SELF-LIMITED INTERLAYER GROWTH BY NITROGEN SITE BLOCKING
Solution key, 20 marks

QUESTION

A silicon surface is pretreated in NH₃ and then oxidised. Nitrogen at the interface blocks reaction sites, and the growing oxide interlayer leaves further nitrogen there. Derive the added thickness x(t) by two independent methods, state what each method assumes, and evaluate the result for a model surface.

PREMISES AND CONVENTIONS (3 marks)

The interface has N reaction sites per area. At the start of the oxidation, t = 0, the pretreatment has already blocked n₀ of them, with n₀ < N. The sites still free at that moment number

Nₛ = N − n₀ per area.

The initial blocking is thus contained in Nₛ and is not subtracted again later.

The thickness x counts the oxide added after t = 0, averaged over the area, so x(0) = 0. Each unit of added thickness leaves a blocking nitrogen atoms per area at the interface, with a > 0. The unit of a is therefore atoms per volume. One such atom blocks one site.

The growth rate with all N sites free would be κ. Growth is proportional to the number of free sites, so the initial rate on the pretreated surface is

k₀ = κ Nₛ/N.

The result to be derived is

x(t) = (Nₛ/a) [1 − exp(−a k₀ t/Nₛ)].

DERIVATION A: RATE EQUATION (5 marks)

Step 1. Count the free sites. After the thickness x has been added, the blocked sites number n₀ + a x per area. The free sites number

N − n₀ − a x = Nₛ − a x.

Step 2. Write the rate. Growth is proportional to the free sites and equals k₀ when Nₛ of them are free:

dx/dt = k₀ (Nₛ − a x)/Nₛ = k₀ (1 − a x/Nₛ).

Step 3. Separate the variables for 0 ≤ x < Nₛ/a and integrate from the start of the oxidation:

∫₀ˣ dx′/(1 − a x′/Nₛ) = k₀ t,

−(Nₛ/a) ln(1 − a x/Nₛ) = k₀ t.

The left side grows without bound as x approaches Nₛ/a. A finite time therefore corresponds to a thickness below Nₛ/a, and the chosen range of x covers all t ≥ 0.

Step 4. Solve for x:

1 − a x/Nₛ = exp(−a k₀ t/Nₛ),

x(t) = (Nₛ/a) [1 − exp(−a k₀ t/Nₛ)].

Step 5. Take the limits. The derivative is dx/dt = k₀ exp(−a k₀ t/Nₛ), which equals k₀ at t = 0. For t → ∞ the exponential vanishes for every k₀ > 0, and

x∞ = Nₛ/a.

The limiting thickness does not contain k₀.

DERIVATION B: COUNTING GROWTH EVENTS AT ONE SITE (7 marks)

This derivation follows a single site by probability and solves no differential equation.

Step 1. Define the events. Each site that is free at t = 0 receives random reaction attempts, which form a Poisson process of constant rate ν. An attempt at a free site adds the oxide volume Ω and then, with probability p, leaves a nitrogen atom that blocks this site for good. Here 0 < p ≤ 1. An attempt at a blocked site adds nothing.

Step 2. Fix the number of attempts. Suppose that m attempts have occurred by time t. Attempt number j adds oxide if none of the j − 1 earlier attempts blocked the site. The probability of this is (1 − p)ʲ⁻¹, read as 1 for j = 1. The mean number of growth events, given m, is the geometric sum

1 + (1 − p) + … + (1 − p)ᵐ⁻¹ = [1 − (1 − p)ᵐ]/p.

Step 3. Average over m. The Poisson probability of m attempts is exp(−νt) (νt)ᵐ/m!. Hence the mean of (1 − p)ᵐ is

exp(−νt) Σₘ [νt(1 − p)]ᵐ/m! = exp(−νt) exp[νt(1 − p)] = exp(−pνt).

The mean number of growth events per initially free site is therefore

g(t) = [1 − exp(−pνt)]/p.

Step 4. Convert to thickness. There are Nₛ such sites per area, and each growth event adds the volume Ω. Volume per area is thickness, so the mean thickness is

x(t) = Nₛ Ω g(t) = (Nₛ Ω/p) [1 − exp(−pνt)].

Step 5. Identify a and k₀. A growth event leaves p blocking atoms on average and adds the volume Ω, so a = p/Ω. At t = 0 all Nₛ sites are free, and the growth rate is k₀ = Nₛ Ω ν. It follows that

Nₛ Ω/p = Nₛ/a,

pν = (aΩ) k₀/(Nₛ Ω) = a k₀/Nₛ.

Insertion gives

x(t) = (Nₛ/a) [1 − exp(−a k₀ t/Nₛ)].

Step 6. Read the limit. For t → ∞ a site delivers 1/p growth events on average, hence the volume Ω/p = 1/a. The Nₛ sites per area together deliver x∞ = Nₛ/a. The attempt rate ν sets how soon this volume is delivered, and it does not enter the amount.

WHAT EACH ROUTE ASSUMES (3 marks)

Both routes assume that:
• the reaction rate per free site is constant in time and does not depend on x;
• blocking is permanent, and one nitrogen atom blocks one site;
• a keeps its value throughout growth, so the nitrogen supply must be able to provide Nₛ further blocking atoms per area.

Route A also assumes that the interface is described by smooth areal averages. It takes the proportionality between growth rate and free fraction as a premise, and it lets each new blocking atom occupy a site that was free. It needs no statement about which free site that is.

Route B also assumes Poisson attempts, equal Ω, p and ν at all initially free sites, and blocking at the site where the growth event took place. The blocking outcomes are independent of one another and of the attempt times. Different sites need not be independent of each other, because the mean of a sum is the sum of the means.

Route B derives the rate law that route A postulates. A site is still free after m attempts with probability (1 − p)ᵐ, whose mean is exp(−pνt). The mean growth rate is thus Nₛ Ω ν exp(−pνt), which is k₀ times the free fraction of the Nₛ sites.

NUMERICAL EVALUATION (2 marks)

The following parameters are assumed for a model surface:
• N = 7 × 10¹⁴ cm⁻²
• n₀ = 2 × 10¹⁴ cm⁻²
• a = 2.5 × 10²¹ cm⁻³
• κ = 0.007 nm/s

The oxidation time is set to t = 600 s. The results belong to this model.

Free sites at the start: Nₛ = N − n₀ = 5.00 × 10¹⁴ cm⁻².

Initial rate: k₀ = κ Nₛ/N = 0.00500 nm/s.

Limiting thickness: x∞ = Nₛ/a = 2 nm.

Time constant: τ = Nₛ/(a k₀) = 400 s.

Added thickness at the set time: x = x∞ [1 − exp(−t/τ)] = 1.55 nm.

Doubling κ doubles k₀ and halves τ. The thickness at the same time becomes 1.90 nm, while x∞ stays at 2 nm.

The effect of the pretreatment follows from k₀ = κ Nₛ/N. The time constant becomes τ = N/(aκ), which does not contain n₀. With a, N and κ held fixed, initial blocking lowers the limiting thickness by n₀/a and leaves the time constant unchanged. In the model, the limit without initial blocking is N/a = 2.80 nm, and the pretreatment lowers it by 0.800 nm.

Doubling κ brings the thickness sooner to the same limit, whereas omitting the initial blocking raises the limit itself. The plot shows x(t) for the model surface and for these two changes, each made alone, with N = 7 × 10¹⁴ cm⁻² and a = 2.5 × 10²¹ cm⁻³ held fixed. The dependence on κ fades as the two curves with initial blocking merge at Nₛ/a, while the curve without it levels off at N/a.

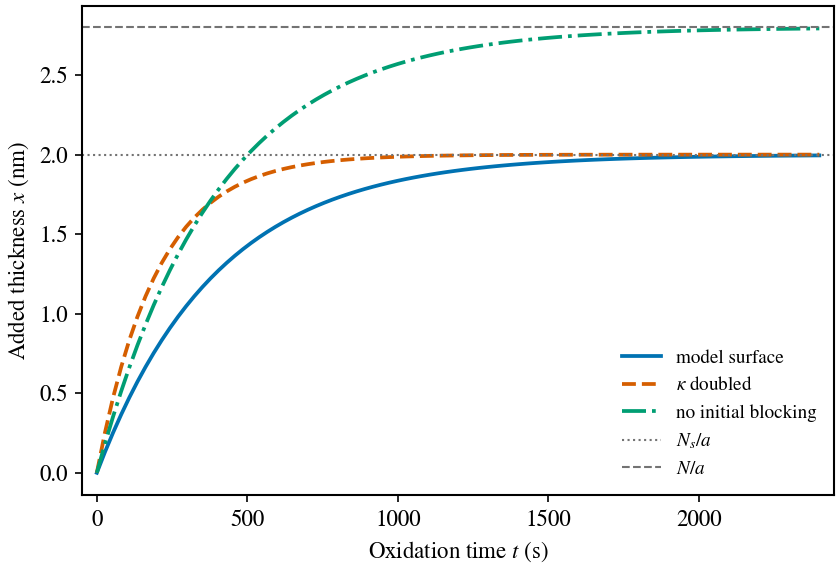

For the event picture of derivation B, take an assumed volume Ω = 0.04 nm³ per growth event. Then p = aΩ = 0.100, and a site delivers on average 1/p = 10 growth events before growth there ends. Summing the Poisson average of step 3 term by term with these values gives x = 1.55 nm at the set time, in agreement with the closed formula.

FINAL ANSWER

x(t) = (Nₛ/a) [1 − exp(−a k₀ t/Nₛ)], with Nₛ = N − n₀ and x∞ = Nₛ/a, independent of k₀.